\subsection*{Premises}

I want the mean radius $\bar r$ of three-dimensional Ru islands on Al$_2$O$_3$ after $n$ deposition cycles, each containing one purge of length $t$. The result holds under these premises.

\begin{enumerate}
\item Each island is an immobile spherical cap with radius of curvature $r$, fixed contact angle $\theta$, isotropic surface energy $\gamma$ and volume $\Omega$ per Ru atom. Islands do not touch, and no new ones nucleate.
\item Ru travels between islands as a dilute adsorbed oxide RuO$_x$ with diffusivity $D$. None desorbs, and the Ru held in this mobile form is left out of the mass balance.
\item The temperature $T$ and oxygen pressure $p$ are constant during a purge and the same in every purge. The concentration field is quasi-stationary. Outside the purges the islands exchange no Ru.
\item An island with perimeter radius $a=r\sin\theta$ sees a common areal concentration $\bar c$ at the distance $\Lambda a$ from its centre. I take $\Lambda>1$ to be one constant for all islands and times.
\item The equilibrium concentration at an island is kept to first order in its curvature.
\item Ripening outweighs the mass added by the precursor pulses, so I hold the total island volume fixed. I turn this into inequalities below.
\item The size distribution is self-similar from the first purge on, and it vanishes faster than any power at its upper edge (the Lifshitz--Slyozov choice).
\end{enumerate}

\subsection*{Driving force}

The volume of a cap is
\begin{equation}
V=\int_{r\cos\theta}^{r}\pi(r^2-y^2)\,dy=\frac{4\pi}{3}fr^3,
\qquad f=\frac{2-3\cos\theta+\cos^3\theta}{4}.
\end{equation}
By Young's equation, replacing bare substrate by island interface changes the energy per area by $-\gamma\cos\theta$. The surface energy of the island is therefore
\begin{equation}
G=2\pi r^2\gamma(1-\cos\theta)-\pi r^2\gamma\sin^2\theta\cos\theta=4\pi f\gamma r^2 ,
\end{equation}
and the chemical potential of its atoms exceeds the bulk value by $\mu=\Omega\,dG/dV=2\gamma\Omega/r$.

For the equilibrium $\mathrm{Ru}+\frac{x}{2}\mathrm{O}_2\rightleftharpoons\mathrm{RuO}_x(\mathrm{ads})$, with ideal gas and ideal adsorbate, balancing the chemical potentials gives $k_BT\ln c_{\rm eq}=\mu+\frac{x}{2}k_BT\ln p+\mathrm{const}$. With premise 5,
\begin{equation}
c_{\rm eq}(r)=c_\infty e^{\ell/r}\simeq c_\infty\left(1+\frac{\ell}{r}\right),
\qquad \ell=\frac{2\gamma\Omega}{k_BT},
\label{eq:gt}
\end{equation}
where $c_\infty\propto p^{x/2}$ is the concentration in equilibrium with bulk Ru. I define the critical radius $r_c$ by $\bar c=c_\infty(1+\ell/r_c)$, so that
\begin{equation}
\bar c-c_{\rm eq}(r)=c_\infty\ell\left(\frac1{r_c}-\frac1r\right).
\label{eq:drive}
\end{equation}

\subsection*{Growth of one island}

Let $\rho$ be the distance from the island centre and $c_a$ the concentration at the perimeter. The radial solution of Laplace's equation with $c(a)=c_a$ and $c(\Lambda a)=\bar c$ is
\begin{equation}
c(\rho)=c_a+(\bar c-c_a)\frac{\ln(\rho/a)}{\ln\Lambda}.
\end{equation}
I count the current $I$ of Ru atoms as positive into the island. Diffusion delivers $I=2\pi\rho D\,dc/d\rho=2\pi D(\bar c-c_a)/\ln\Lambda$. For attachment at the perimeter I take first-order kinetics with a coefficient $\kappa$, a velocity, so the same current is $I=2\pi a\kappa(c_a-c_{\rm eq})$. Adding the two concentration drops eliminates $c_a$:
\begin{equation}
I=\frac{2\pi(\bar c-c_{\rm eq})}{\ln\Lambda/D+1/(\kappa r\sin\theta)} .
\label{eq:current}
\end{equation}
The ratio of the first term in the denominator to the second is $\Gamma=\kappa r\sin\theta\,\ln\Lambda/D$. Surface diffusion limits transport for $\Gamma\gg1$, and attachment does for $\Gamma\ll1$. I apply one of the two limits to the whole population.

Let $s$ be the accumulated purge time. The volume balance $4\pi fr^2\,dr/ds=\Omega I$, with Eqs.~\eqref{eq:drive} and \eqref{eq:current}, takes the same form in both limits:
\begin{equation}
\frac{dr}{ds}=\frac{K_q}{r^{q-1}}\left(\frac{r}{r_c}-1\right),
\label{eq:growth}
\end{equation}
with $q=4$ for diffusion, $q=3$ for attachment, and
\begin{equation}
K_4=\frac{\gamma\Omega^2Dc_\infty}{fk_BT\ln\Lambda},
\qquad
K_3=\frac{\gamma\Omega^2\kappa c_\infty\sin\theta}{fk_BT}.
\label{eq:K}
\end{equation}
The exponents differ by one because the attachment current carries the perimeter length as an extra factor of $r$.

Fixed total volume requires $\langle r^2\,dr/ds\rangle=0$, where the brackets average over islands. Equation~\eqref{eq:growth} then gives
\begin{equation}
r_c=\frac{\langle r^{4-q}\rangle}{\langle r^{3-q}\rangle}.
\label{eq:rc}
\end{equation}
Thus $r_c$ is the arithmetic mean radius for $q=3$ and the harmonic mean for $q=4$.

\subsection*{Self-similar distribution}

Let $F(r,s)\,dr$ be the number of islands per area with radius in $dr$. Islands disappear on reaching $r=0$, and for $r>0$ they obey the continuity equation
\begin{equation}
\frac{\partial F}{\partial s}+\frac{\partial}{\partial r}\left(F\,\frac{dr}{ds}\right)=0 .
\end{equation}
Premise 7 means $F=A\,r_c^{-4}P(u)$, with $u=r/r_c$, a constant $A$ and $P$ normalised to one. The power $-4$ keeps $\int r^3F\,dr$ constant, and the island density is $N=A/r_c^3$.

A prime denotes $d/du$ and a dot $d/ds$. The first term of the continuity equation is $-A\dot r_c\,r_c^{-5}(4P+uP')$. The second is $A\dot r_c\,r_c^{-5}\,[\nu(u-1)u^{1-q}P]'$, where
\begin{equation}
\nu=\frac{K_q}{r_c^{\,q-1}\dot r_c}.
\label{eq:nu}
\end{equation}
Since $P$ does not depend on $s$, their sum can vanish at all times only if $\nu$ is constant. Collecting terms, I get
\begin{equation}
(wP)'=-3P,\qquad w(u)=u-\nu\,\frac{u-1}{u^{q-1}} .
\label{eq:ode}
\end{equation}
No islands enter at the upper end of the distribution, so $wP$ vanishes there. Integrating down from that end shows that $S=wP/3$ is the fraction of islands larger than $u$. It obeys $S'=-3S/w$ with $S(0)=1$, hence
\begin{equation}
S(u)=\exp\left(-3\int_0^u\frac{dv}{w(v)}\right),\qquad P=\frac{3S}{w}.
\label{eq:S}
\end{equation}

To fix $\nu$ I look at the zeros of $w$, which lie where $\nu=u^q/(u-1)$. For $u>1$ the right side has a single minimum, at $q(u-1)=u$. Its position and value are
\begin{equation}
u_m=\frac{q}{q-1},\qquad \nu_m=\frac{q^q}{(q-1)^{q-1}} .
\end{equation}
For $\nu<\nu_m$ there is no zero. Then $w\to u$ at large $u$, so $P\propto u^{-4}$ and the total volume diverges, which excludes this case. For $\nu>\nu_m$ the distribution ends at a simple zero $u_1$, where $S\propto(u_1-u)^{3/|w'(u_1)|}$; premise 7 excludes this power-law edge. That leaves $\nu=\nu_m$, with a double zero at $u_m$.

With $z=u/u_m$ the integrand of Eq.~\eqref{eq:S} becomes $3\,du/w=3z^{q-1}dz/(z^q-qz+q-1)$. Its partial fractions for $q=3$ and $q=4$ are
\begin{align}
\frac{3z^2}{(1-z)^2(z+2)}&=\frac1{(1-z)^2}-\frac{5}{3(1-z)}+\frac{4}{3(z+2)},\\
\frac{3z^3}{(1-z)^2(z^2+2z+3)}&=\frac1{2(1-z)^2}-\frac{7}{6(1-z)}+\frac{11z+12}{6(z^2+2z+3)} .
\end{align}
Integrating term by term gives, for $0\le z<1$,
\begin{align}
S_3&=\frac{\exp[-z/(1-z)]}{(1-z)^{5/3}(1+z/2)^{4/3}},\\
S_4&=\frac{\exp\left[-\dfrac{z}{2(1-z)}-\dfrac{1}{6\sqrt2}\left(\arctan\dfrac{z+1}{\sqrt2}-\arctan\dfrac1{\sqrt2}\right)\right]}{(1-z)^{7/6}\,(1+2z/3+z^2/3)^{11/12}} .
\end{align}
Both vanish faster than any power as $z\to1$, as premise 7 demands.

Multiplying Eq.~\eqref{eq:ode} by $u^3$ and integrating by parts gives $\int u^2(u-w)P\,du=0$, that is, $\langle u^{3-q}(u-1)\rangle=0$. So these distributions satisfy Eq.~\eqref{eq:rc}. The mean radius is $\bar r=\bar u_q r_c$, with
\begin{equation}
\bar u_q=\int_0^{u_m}uP\,du=u_m\int_0^1S_q\,dz .
\end{equation}
Equation~\eqref{eq:rc} fixes $\bar u_3=1$, and quadrature gives $\bar u_4=1.034$.

\subsection*{Accumulation over the purges}

Equation~\eqref{eq:nu} with $\nu=\nu_m$ reads $d(r_c^q)/ds=qK_q/\nu_m$. Since $\bar u_q$ is constant,
\begin{equation}
\frac{d\bar r^{\,q}}{ds}=B_q,\qquad B_q=\bar u_q^{\,q}\left(\frac{q-1}{q}\right)^{q-1}K_q .
\end{equation}
By premises 3 and 6, each purge starts from the distribution that the previous one left, and $B_q$ is the same in all of them. Integrating over purge $j$ gives $\bar r^{\,q}(j)-\bar r^{\,q}(j-1)=B_qt$. The sum from $j=1$ to $n$ telescopes to the ripening law
\begin{equation}
\boxed{\;\bar r^{\,q}(n)=\bar r^{\,q}(0)+B_q\,n\,t\;}
\label{eq:law}
\end{equation}
with
\begin{align}
q&=4, & B_4&=\frac{27}{64}\,\bar u_4^{\,4}\,\frac{\gamma\Omega^2Dc_\infty}{fk_BT\ln\Lambda} &&\text{(surface diffusion)},\\
q&=3, & B_3&=\frac49\,\frac{\gamma\Omega^2\kappa c_\infty\sin\theta}{fk_BT} &&\text{(perimeter attachment)}.
\end{align}

The number and length of the purges enter through their product. If $\gamma$, $\theta$, $D$ and $\kappa$ do not depend on oxygen pressure, then $B_q\propto p^{x/2}$. The island density falls as $N\propto\bar r^{-3}$, so the covered fraction $N\pi\langle a^2\rangle$ falls as $1/\bar r$: ripening moves the deposit away from closure.

To quantify premise 6, let each precursor pulse raise every radius by $g$. The rate $d\bar r/ds=B_q/(q\bar r^{\,q-1})$ decreases with time, so each of the $n$ purges raises $\bar r$ by at least $B_qt/[q\bar r^{\,q-1}(n)]$. To first order in $g$, a pulse adds the volume fraction $3g\langle r^2\rangle/\langle r^3\rangle$, which is at most $3g/\bar r(0)$ because $\langle r^3\rangle\ge\bar r\langle r^2\rangle$. I therefore require
\begin{equation}
\epsilon=\frac{q\,g\,\bar r^{\,q-1}(n)}{B_qt}\ll1,
\qquad
\eta=\frac{3ng}{\bar r(0)}\ll1 .
\label{eq:cond}
\end{equation}
Here $\epsilon$ bounds the ratio of deposited to ripened radius gain in any cycle, and $\eta$ bounds the added volume fraction. Both increase with $n$, so for $g>0$ they limit the number of cycles to which I apply Eq.~\eqref{eq:law}.

\subsection*{Numerical illustration}

I take a model of Ru islands on Al$_2$O$_3$ under oxygen at $T=600$~K, with $n=100$ purges of $t=20$~s and $\bar r(0)=20$~nm. The following parameters are assumed, so the results belong to the model:
\begin{itemize}
\item hemispherical islands ($\theta=\pi/2$, $f=1/2$), with $\gamma=1$~J/m$^2$ and $\Omega=0.014$~nm$^3$;
\item a mobile oxide with $c_\infty=0.001$~nm$^{-2}$ at the oxygen pressure of the purge, $D=2 \times 10^{-7}$~cm$^2$/s and $\kappa=5$~cm/s;
\item $\Lambda=5$, and a small precursor dose with $g=0.002$~nm per cycle.
\end{itemize}

At the initial mean radius $\Gamma=80.5$, so surface diffusion limits transport and $q=4$. The capillary length is $\ell=3.38$~nm, which makes the expansion parameter of Eq.~\eqref{eq:gt} $\ell/\bar r(0)=0.17$. Equation~\eqref{eq:K} gives $K_4=588$~nm$^4$/s, hence $B_4=283$~nm$^4$/s, and
\begin{equation}
\bar r(n)=\left[\bar r^{\,4}(0)+B_4nt\right]^{1/4}=29.2\ \mathrm{nm}.
\end{equation}

The conditions \eqref{eq:cond} are met, with $\epsilon=0.035$ and $\eta=0.030$. The diffusion time $[\Lambda\bar r(n)]^2/D=0.0011$~s is far shorter than a purge, consistent with a quasi-stationary field.

In this model the purges raise the mean radius by $9.2$~nm, against $ng=0.20$~nm from the pulses. The island density drops to $0.32$ of its initial value, and the covered fraction drops to $0.68$ of its initial value.

The ripening law, Eq.~\eqref{eq:law} with $q=4$, gives the plotted mean radius, covered fraction and island density relative to their initial values, for $t=20$~s, $\bar r(0)=20$~nm and $B_4=283$~nm$^4$/s. The radius grows ever more slowly but stays far above the value $\bar r(0)+ng$ from the pulses alone, while the covered fraction falls as $1/\bar r$ and the density as $\bar r^{-3}$. I stop the curves at $n=300$, where the conditions \eqref{eq:cond} still hold with $\epsilon=0.071$ and $\eta=0.090$.

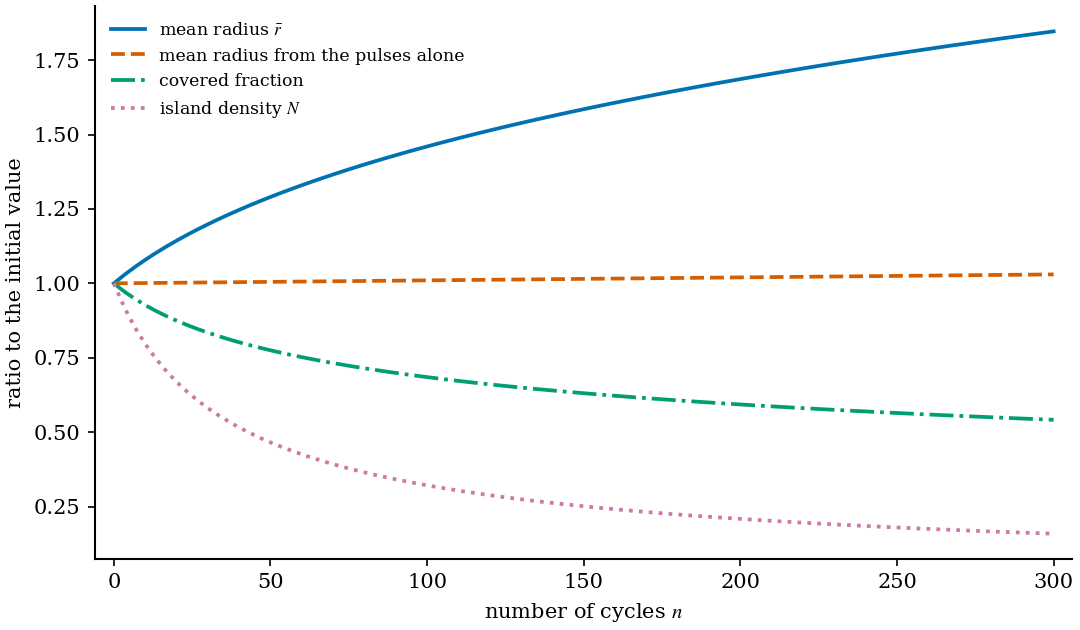

